# Resistor values of matched pi and bridged-T attenuators

A resistive pad between a source and a load of equal resistance has two tasks: it lowers the load voltage by a chosen factor, and it presents the source with the resistance the load would have presented. These two demands fix both resistor values of a symmetric pi pad. They also fix the two free values of a bridged-T pad whose arms equal the system resistance.

At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

- All resistors are linear, positive and free of reactance. Voltages are therefore in phase and can be treated as real amplitudes.
- The source has open-circuit voltage $V_S$ and internal resistance $Z_0$. The load is $Z_0$, real and positive. All port voltages are measured from a common ground.
- $V_1$ is the voltage at port 1, on the source side, and $V_2$ is the voltage at port 2, across the load.
- The pad is **matched** if its input resistance, with the load connected, equals $Z_0$.
- With source and load joined directly, the load voltage is $V_S/2$. The **voltage attenuation** $K$ compares this with the load voltage behind the pad:

$$K=\frac{V_S/2}{V_2},\qquad K>1,\qquad A=20\log_{10}K ,$$

where $A$ is the attenuation in decibels.

The two networks are:

- **Pi pad:** a series resistor $R_s$ joins the port nodes, and a shunt resistor $R_p$ runs from each port node to ground.
- **Bridged-T pad:** an arm of resistance $Z_0$ runs from each port node to a centre node, a shunt $R_c$ runs from the centre node to ground, and a bridge $R_b$ joins the two port nodes directly.

Both networks are unchanged when their ports are exchanged. The derivation rests on this mirror symmetry.

## 2. Split the excitation into two symmetric parts

The source $V_S$ acts at port 1, and no source acts at port 2. Write this pair of source voltages as a sum:

$$(V_S,\,0)=\left(\tfrac{V_S}{2},\,\tfrac{V_S}{2}\right)+\left(\tfrac{V_S}{2},\,-\tfrac{V_S}{2}\right).$$

The first part is the even excitation and the second is the odd excitation. Each source acts through its own resistance $Z_0$. Because the circuit is linear, its response is the sum of the two responses.

**Predict.** What current flows through a resistor joining the two port nodes in the even case? What is the potential at the midpoint of that resistor in the odd case?

**Answer.** Both are zero. A circuit of positive resistors has one solution for given sources. In the even case, reflection leaves the sources unchanged, so it leaves the solution unchanged: the port voltages are equal, and no current flows between them. In the odd case, reflection reverses the sign of every source, so it reverses the sign of every potential. A point on the mirror plane is its own reflection. Its potential equals its own negative and is therefore zero.

Each excitation thus reduces the problem to half a circuit. Let $R_e$ be the resistance seen at a port in the even case, and $R_o$ that in the odd case. Define the divider fractions

$$e=\frac{R_e}{R_e+Z_0},\qquad o=\frac{R_o}{R_o+Z_0}.$$

The even excitation puts $eV_S/2$ on both ports. The odd excitation puts $oV_S/2$ on port 1 and $-oV_S/2$ on port 2. Adding them gives

$$V_1=\frac{V_S}{2}(e+o),\qquad V_2=\frac{V_S}{2}(e-o).$$

## 3. Impose match and attenuation

Let $R_{in}$ be the input resistance. The source and the pad form a voltage divider, so

$$V_1=V_S\frac{R_{in}}{R_{in}+Z_0}.$$

This equals $V_S/2$ if and only if $R_{in}=Z_0$.

**Predict.** What do the two requirements say about $e+o$ and $e-o$?

**Answer.** Match requires $V_1=V_S/2$, and the chosen attenuation requires $V_2=V_S/(2K)$. Hence

$$e+o=1,\qquad e-o=\frac1K .$$

Half the sum and half the difference of these equations are

$$e=\frac{K+1}{2K},\qquad o=\frac{K-1}{2K}.$$

Inverting the definition of $e$ gives $R_e=Z_0\,e/(1-e)$, and the same form holds for $R_o$. Since $1-e=o$ and $1-o=e$,

$$\boxed{R_e=Z_0\frac{K+1}{K-1},\qquad R_o=Z_0\frac{K-1}{K+1}}$$

Each step can be reversed. A mirror-symmetric resistive pad that obeys the premises is therefore matched with attenuation $K$ if and only if its half-circuits have these two resistances. What remains is to read $R_e$ and $R_o$ from each network.

## 4. The pi pad

**Predict.** Cut the pi pad along its mirror plane. Which resistors remain active in each half-circuit?

**Answer.** In the even case $R_s$ carries no current, so each port sees its shunt alone:

$$R_e=R_p .$$

In the odd case the midpoint of $R_s$ is at ground potential. Each port sees $R_p$ in parallel with $R_s/2$:

$$\frac1{R_o}=\frac1{R_p}+\frac2{R_s}.$$

The first relation gives the shunt immediately:

$$R_p=Z_0\frac{K+1}{K-1}.$$

The second gives the series resistor:

$$\frac{2}{R_s}=\frac1{R_o}-\frac1{R_e}
=\frac1{Z_0}\left[\frac{K+1}{K-1}-\frac{K-1}{K+1}\right]
=\frac1{Z_0}\,\frac{(K+1)^2-(K-1)^2}{K^2-1}
=\frac{1}{Z_0}\,\frac{4K}{K^2-1}.$$

Therefore

$$\boxed{R_s=Z_0\frac{K^2-1}{2K},\qquad R_p=Z_0\frac{K+1}{K-1}}$$

Both values are positive because $K>1$.

### Check by walking through the ladder

The load in parallel with the output shunt has resistance

$$R'=\frac{R_pZ_0}{R_p+Z_0}=Z_0\frac{K+1}{2K}.$$

Adding the series resistor gives

$$R_s+R'=Z_0\frac{(K+1)(K-1)+(K+1)}{2K}=Z_0\frac{K+1}{2}.$$

The voltage ratio is $V_2/V_1=R'/(R_s+R')=1/K$. The input conductance is the sum of two branches:

$$\frac{1}{R_s+R'}+\frac1{R_p}=\frac1{Z_0}\left[\frac{2}{K+1}+\frac{K-1}{K+1}\right]=\frac1{Z_0}.$$

Both requirements are met without using the half-circuits.

## 5. The bridged-T pad

The centre shunt $R_c$ lies on the mirror plane. Replace it by two resistors $2R_c$ in parallel, one for each half.

**Predict.** Which of $R_b$ and $R_c$ appears in the even half-circuit, and which in the odd one?

**Answer.** In the even case the bridge carries no current. Each port sees its arm in series with half of the split shunt:

$$R_e=Z_0+2R_c .$$

In the odd case both the centre node and the midpoint of the bridge are at ground potential. The shunt carries no current, and each port sees its arm in parallel with half the bridge:

$$\frac1{R_o}=\frac1{Z_0}+\frac2{R_b}.$$

Each equation contains one unknown. Inserting the required resistances gives

$$2R_c=Z_0\left[\frac{K+1}{K-1}-1\right]=\frac{2Z_0}{K-1},\qquad
\frac{2}{R_b}=\frac1{Z_0}\left[\frac{K+1}{K-1}-1\right]=\frac{2}{Z_0(K-1)}.$$

Hence

$$\boxed{R_b=Z_0(K-1),\qquad R_c=\frac{Z_0}{K-1}}$$

### Check through the node currents

Suppose $V_2=V_1/K$, and let $V_c$ be the centre-node voltage. The currents arriving at the centre through the arms must leave through the shunt:

$$\frac{V_1-V_c}{Z_0}+\frac{V_2-V_c}{Z_0}=\frac{(K-1)V_c}{Z_0}.$$

This gives $V_1+V_2=(K+1)V_c$, and therefore $V_c=V_1/K$.

**Predict.** What current flows in the arm next to the load?

**Answer.** None, since $V_c=V_2$. The bridge alone feeds the load, with current

$$\frac{V_1-V_1/K}{Z_0(K-1)}=\frac{V_1}{KZ_0}=\frac{V_2}{Z_0}.$$

This is the current the load requires, so the assumed $V_2$ satisfies the output node equation. The input current is the sum of the input-arm and bridge currents:

$$\frac{V_1-V_1/K}{Z_0}+\frac{V_1}{KZ_0}=\frac{V_1}{Z_0}.$$

The input resistance is $Z_0$, as required.

The same voltages show where the input power $V_1^2/Z_0$ goes. The fractions are

$$\underbrace{\left(1-\frac1K\right)^2}_{\text{input arm}}+
\underbrace{\frac{K-1}{K^2}}_{\text{bridge}}+
\underbrace{\frac{K-1}{K^2}}_{\text{shunt}}+
\underbrace{\frac1{K^2}}_{\text{load}}=1 .$$

## 6. What stays fixed when the attenuation changes

**Predict.** Suppose $R_b$ is doubled. How must $R_c$ change to preserve the match?

**Answer.** It must be halved, because the boxed values satisfy

$$\boxed{R_bR_c=Z_0^2}$$

for every $K>1$. The match condition alone already implies this relation. Written out with the divider fractions, $e+o=1$ is equivalent to $R_eR_o=Z_0^2$. For the bridged-T this reads

$$(Z_0+2R_c)\,\frac{Z_0R_b}{R_b+2Z_0}=Z_0^2 .$$

Multiplying by $(R_b+2Z_0)/Z_0$ gives $Z_0R_b+2R_bR_c=Z_0R_b+2Z_0^2$, which reduces to $R_bR_c=Z_0^2$. The product fixes the match, and $K=1+R_b/Z_0$ then gives the attenuation.

For the pi pad the corresponding product is

$$R_sR_p=Z_0^2\,\frac{(K+1)^2}{2K},$$

which depends on $K$. Its resistors follow a different tracking law.

The limits give a further check:

| Limit | Pi pad | Bridged-T pad |
|---|---|---|
| $K\to1$ | $R_s\to0$, $R_p\to\infty$ | $R_b\to0$, $R_c\to\infty$ |
| $K\to\infty$ | $R_s\to\infty$, $R_p\to Z_0$ | $R_b\to\infty$, $R_c\to0$ |

In the first limit both pads become a direct connection. In the second, each port is separately terminated in $Z_0$: by the shunt in the pi pad, and by the grounded arm in the bridged-T.

## 7. Include a switch in the shunt branch

Consider a switched attenuator bit in which a transistor in series with each shunt resistor connects that branch to ground. Model the conducting transistor as a linear resistance $R_{on}$. Model the transistor that bypasses the pad as an open circuit while the bit attenuates.

**Predict.** How should the shunt resistors be altered to allow for $R_{on}$?

**Answer.** The derivation fixes the total resistance of each branch. The separate resistors must therefore be

$$R_p'=R_p-R_{on},\qquad R_c'=R_c-R_{on}.$$

A resistor cannot be negative. The bridged-T consequently requires $R_{on}\le Z_0/(K-1)$, or

$$K\le1+\frac{Z_0}{R_{on}} .$$

The pi pad has $R_p>Z_0$ for every finite $K>1$, so any $R_{on}\le Z_0$ can be absorbed at every such setting.

If the correction is forgotten, the half-circuits still apply because the mirror symmetry survives. The load voltage gives the attenuation, and the input voltage gives the reflection coefficient $\Gamma$:

$$A=-20\log_{10}(e-o),\qquad
\Gamma=\frac{R_{in}-Z_0}{R_{in}+Z_0}=\frac{2V_1}{V_S}-1=e+o-1 .$$

For the uncorrected bridged-T, $R_e=Z_0+2(R_c+R_{on})$ while $R_o$ is unchanged. For the uncorrected pi pad, $R_p+R_{on}$ replaces $R_p$ in both half-circuits.

## 8. Numerical illustration: a 16 dB bit

Take a model bit with $Z_0$ = 50 Ω and an assumed transistor on-resistance $R_{on}$ = 3 Ω. The specified 16 dB is the attenuation of the attenuating state, measured from a direct connection of source and load. The results belong to this model circuit.

The voltage attenuation is

$$K=10^{A/20},$$

which gives $K$ = 6.310. The boxed formulas then give:

| Quantity | Pi pad | Bridged-T pad |
|---|---|---|
| Series or bridge resistor | 153.8 Ω | 265.5 Ω |
| Total resistance of each shunt branch | 68.83 Ω | 9.417 Ω |
| Separate shunt resistor after subtracting $R_{on}$ | 65.83 Ω | 6.417 Ω |
| Arms | none | two of 50 Ω |

**Predict.** If $R_{on}$ is left uncorrected, which pad misses its attenuation by more?

**Answer.** The bridged-T does. The formulas of section 7 give:

| Uncorrected pad | Attenuation | $\lvert\Gamma\rvert$ |
|---|---|---|
| Pi | 15.73 dB | 0.0158 |
| Bridged-T | 14.96 dB | 0.0202 |

With the corrected resistors, both pads return to 16 dB and $\Gamma=0$ within the model. For the assumed transistor, the largest attenuation a matched bridged-T can reach is 24.9 dB, where the separate shunt resistor has shrunk to zero.

The bridged-T curve falls through the $R_{on}$ line at 24.9 dB, whereas the pi curve levels off above $Z_0$ and stays clear of that line. Plotted is the total resistance that each shunt branch needs for a matched pad, against the attenuation $A$, with $Z_0$ = 50 Ω and $R_{on}$ = 3 Ω held fixed.

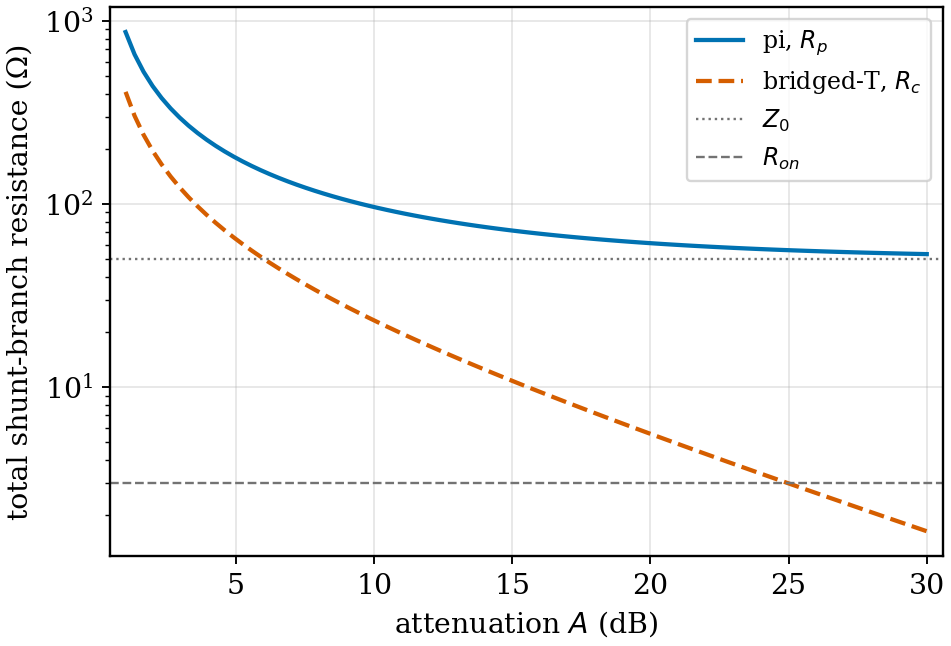

When the corrected bridged-T is driven from port 1, its input arm absorbs a fraction 0.708 of the input power. The shunt transistor absorbs the fraction $(K-1)R_{on}/(K^2R_c)$, which is 0.0425. The product of the bridge and the total shunt resistance is 2500 Ω², equal to $Z_0^2$.